\section*{Esin--Markov shift of a diffuse double layer at fixed charge: limits and scaling}

\subsection*{Statement}

A planar electrode with fixed surface charge density $\sigma$ faces a fully dissociated $z{:}z$ electrolyte ($z>0$) of concentration $c$, with $n=N_Ac$ ions of each sign per volume in the bulk. The premises are:
\begin{itemize}
\item no specific adsorption and no ions inside the Stern layer;
\item a Stern potential drop that depends on $\sigma$ and temperature $T$, but not on $c$;
\item point ions obeying the Poisson--Boltzmann equation, with permittivity $\varepsilon$ independent of position and $c$.
\end{itemize}
The electrode potential $E$ is measured against a reference whose potential relative to the bulk solution does not depend on $c$. The potential at the outer edge of the Stern layer, relative to the bulk, is $\phi_2$. With
\begin{equation}
U=\frac{kT}{ze},\qquad s=\frac{\sigma}{\sqrt{8\varepsilon kTn}},
\end{equation}
the shift coefficient at fixed $T$ is
\begin{equation}
\Gamma\equiv\left(\frac{\partial E}{\partial\ln c}\right)_{\sigma}
=-U\tanh\frac{ze\phi_2}{2kT}=-U\,\frac{s}{\sqrt{1+s^2}} .
\label{eq:main}
\end{equation}
It vanishes at $\sigma=0$, has the sign opposite to $\sigma$, and satisfies $|\Gamma|<U$ for $c>0$. Its two regimes are
\begin{equation}
\Gamma=
\begin{cases}
-Us\left(1-\dfrac{s^2}{2}+\dots\right), & |s|\ll1,\\
-U\,\mathrm{sgn}(\sigma)\left(1-\dfrac{1}{2s^2}+\dots\right), & |s|\gg1 .
\end{cases}
\label{eq:regimes}
\end{equation}
The leading forms have equal magnitude at $|s|=1$, where $|\Gamma|=U/\sqrt2$.

\subsection*{Dimensional analysis}

The inputs $kT$, $ze$, $\varepsilon$, $n$ and $\sigma$ contain three independent dimensions: energy, charge and length. Two dimensionless groups follow, for instance $s$ and $(ze)^2n^{1/3}/(\varepsilon kT)$. The Poisson--Boltzmann problem removes the second. Let $x$ be the distance from the outer edge of the Stern layer, and set
\begin{equation}
\psi=\frac{\phi}{U},\qquad \xi=\frac{x}{\lambda},\qquad
\lambda=\sqrt{\frac{\varepsilon kT}{2z^2e^2n}} .
\end{equation}
The equation and its boundary conditions become
\begin{equation}
\psi''=\sinh\psi,\qquad \psi'(0)=-2s,\qquad \psi(\infty)=\psi'(\infty)=0 .
\label{eq:pb}
\end{equation}
Hence $\Gamma/U$ depends on $s$ alone. For $\sigma\ne0$, $|s|=\lambda/b$ with $b=2\varepsilon kT/(ze|\sigma|)$. The length $b$ is the distance over which the field $|\sigma|/\varepsilon$ produces a drop $2U$. The crossover is therefore the equality of the screening length $\lambda$ and $b$.

\subsection*{Proof of the coefficient}

Multiplying the differential equation in (\ref{eq:pb}) by $\psi'$ and integrating from the bulk gives
\begin{equation}
(\psi')^2=2(\cosh\psi-1)=4\sinh^2\frac{\psi}{2} .
\end{equation}
The decaying solution has $\psi'=-2\sinh(\psi/2)$. At $\xi=0$ this yields $s=\sinh(ze\phi_2/2kT)$, so that
\begin{equation}
\phi_2=2U\,\mathrm{arsinh}\,s .
\label{eq:phi}
\end{equation}
At fixed $\sigma$ and $T$, the potential $E$ differs from $\phi_2$ by a constant. Since $s\propto c^{-1/2}$, $\partial s/\partial\ln c=-s/2$, and
\begin{equation}
\Gamma=\frac{2U}{\sqrt{1+s^2}}\left(-\frac{s}{2}\right)
=-U\frac{s}{\sqrt{1+s^2}} .
\end{equation}
The identity $\tanh(\mathrm{arsinh}\,s)=s/\sqrt{1+s^2}$ completes (\ref{eq:main}).

\subsection*{Proof of the regimes and their errors}

For $y\ge0$ let $f(y)=(1+y)^{-1/2}$. Its second derivative is $\frac34(1+y)^{-5/2}$, which lies between 0 and $\frac34$. Taylor's theorem gives
\begin{equation}
0\le f(y)-\left(1-\frac y2\right)\le\frac{3y^2}{8} .
\label{eq:bound}
\end{equation}
Now $|\Gamma|=U|s|f(s^2)$, and for $s\ne0$ also $|\Gamma|=Uf(1/s^2)$. These two forms prove (\ref{eq:regimes}). The leading form exceeds $|\Gamma|$ by the fraction $\sqrt{1+y}-1\le y/2$, with $y=s^2$ or $y=1/s^2$ respectively. A relative error no larger than $\delta$ is thus guaranteed by $y\le2\delta$.

\subsection*{Regimes of each parameter}

Take $\sigma\ne0$ and vary one parameter with the others held fixed. The crossover values are
\begin{equation}
\begin{aligned}
c^*&=\frac{\sigma^2}{8\varepsilon kTN_A}, & \sigma^*&=\sqrt{8\varepsilon kTn},\\
T^*&=\frac{\sigma^2}{8\varepsilon kn}, & \varepsilon^*&=\frac{\sigma^2}{8kTn}.
\end{aligned}
\end{equation}

\textbf{Concentration.} Since $s^2=c^*/c$,
\begin{equation}
|\Gamma|\simeq
\begin{cases}
U\left(1-\dfrac{c}{2c^*}\right), & c\ll c^*,\\
U\sqrt{\dfrac{c^*}{c}}\left(1-\dfrac{c^*}{2c}\right), & c\gg c^* .
\end{cases}
\label{eq:c}
\end{equation}

\textbf{Permittivity.} The same two forms hold with $c/c^*$ replaced by $\varepsilon/\varepsilon^*$.

\textbf{Temperature.} The prefactor $U$ also varies, so
\begin{equation}
|\Gamma|\simeq
\begin{cases}
\dfrac{kT}{ze}\left(1-\dfrac{T}{2T^*}\right), & T\ll T^*,\\
\dfrac{k\sqrt{TT^*}}{ze}\left(1-\dfrac{T^*}{2T}\right), & T\gg T^* .
\end{cases}
\end{equation}

\textbf{Charge.} Here $|s|=|\sigma|/\sigma^*$, and (\ref{eq:regimes}) gives
\begin{equation}
|\Gamma|\simeq
\begin{cases}
U\dfrac{|\sigma|}{\sigma^*}\left(1-\dfrac{\sigma^2}{2\sigma^{*2}}\right), & |\sigma|\ll\sigma^*,\\
U\left(1-\dfrac{\sigma^{*2}}{2\sigma^2}\right), & |\sigma|\gg\sigma^* .
\end{cases}
\end{equation}

\textbf{Valence.} At fixed $n$, $s$ does not contain $z$. Thus $|\Gamma|\propto1/z$ in both regimes, without a crossover.

Between the limits, the local exponents $\partial\ln|\Gamma|/\partial\ln X$ follow from $p=\partial\ln(|\Gamma|/U)/\partial\ln|s|=1/(1+s^2)$:

\begin{center}
\begin{tabular}{lccc}
\hline
$X$ & exponent & $|s|\to0$ & $|s|\to\infty$\\
\hline
$|\sigma|$ & $p$ & $1$ & $0$\\
$c$ or $\varepsilon$ & $-p/2$ & $-1/2$ & $0$\\
$T$ & $1-p/2$ & $1/2$ & $1$\\
$z$ & $-1$ & $-1$ & $-1$\\
\hline
\end{tabular}
\end{center}

The limits of zero charge and zero concentration do not commute. Taking $\sigma\to0$ at $c>0$ gives $\Gamma\to0$; taking $c\to0$ at $\sigma\ne0$ gives $\Gamma\to-U\,\mathrm{sgn}(\sigma)$.

\subsection*{Numbers for a mercury electrode in NaF solution}

The interface is represented by the model above with $z=1$, $T=298$ K and $\sigma=-0.1$ C\,m$^{-2}$, which is $-10$ $\mu$C\,cm$^{-2}$. The relative permittivity of the solution is an assumed parameter, $\varepsilon/\varepsilon_0=80$. The numbers below belong to this model. The bound is $U=25.7$ mV, and the crossover concentration is $c^*=712$ mol\,m$^{-3}$.

\begin{center}
\begin{tabular}{cccc}
\hline
$c$ (mol\,m$^{-3}$) & $s$ & $\phi_2$ (mV) & $\Gamma$ (mV)\\
\hline
10 & $-8.44$ & $-145$ & $25.5$\\
100 & $-2.67$ & $-87.7$ & $24.0$\\
1000 & $-0.844$ & $-39.4$ & $16.6$\\
\hline
\end{tabular}
\end{center}

The positive $\Gamma$ means that $E$ rises with concentration at this negative charge. The first two rows lie below $c^*$, the third above it. At 100 mol\,m$^{-3}$, the corrected low-concentration form in (\ref{eq:c}) gives 23.9 mV. At 1000 mol\,m$^{-3}$, the high-concentration form gives 21.7 mV without its correction and 14.0 mV with it; by (\ref{eq:bound}) these values bracket $\Gamma$.

The full $\Gamma$ is compared with its two leading forms, $U$ and $U\sqrt{c^*/c}$, as a function of $c$ at $z=1$, $T=298$ K, $\sigma=-0.1$ C\,m$^{-2}$ and $\varepsilon/\varepsilon_0=80$. Both forms lie above $\Gamma$, which approaches the constant at low concentration and the inverse square root at high concentration. They cross at $c^*$, where $\Gamma$ has fallen to $U/\sqrt2=18.2$ mV.

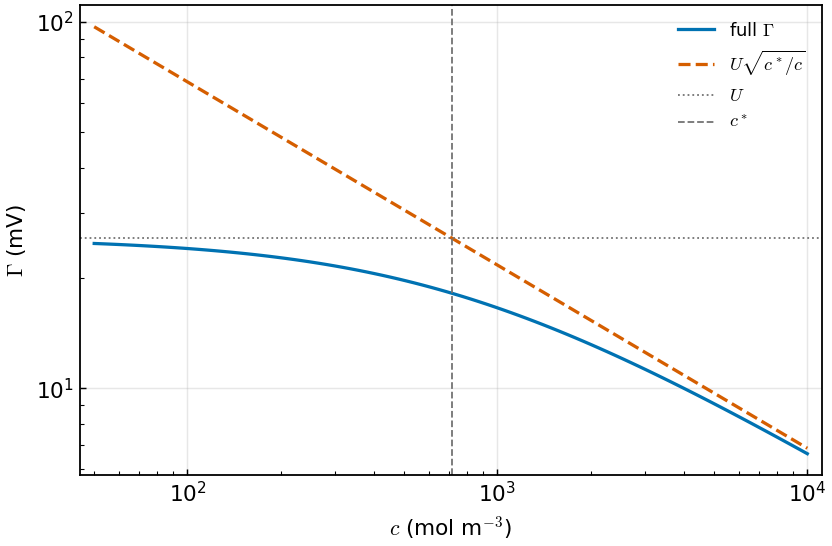

For $\delta=5\%$, the error bound guarantees the constant law for $c\le71.2$ mol\,m$^{-3}$ and the inverse-square-root law for $c\ge7122$ mol\,m$^{-3}$.

At $c=100$ mol\,m$^{-3}$, the other crossovers are $\sigma^*=0.0375$ C\,m$^{-2}$, $T^*=2122$ K and $\varepsilon^*/\varepsilon_0=570$. The last two are scales of the model obtained by varying one parameter alone. The lengths are $\lambda=0.971$ nm and $b=0.364$ nm.

For a finite change of concentration, (\ref{eq:phi}) gives
\begin{equation}
E(c_2)-E(c_1)=2U\left[\mathrm{arsinh}\,s(c_2)-\mathrm{arsinh}\,s(c_1)\right].
\end{equation}
From 10 to 100 mol\,m$^{-3}$ the shift is 57.6 mV, below the bound $U\ln(c_2/c_1)=59.1$ mV.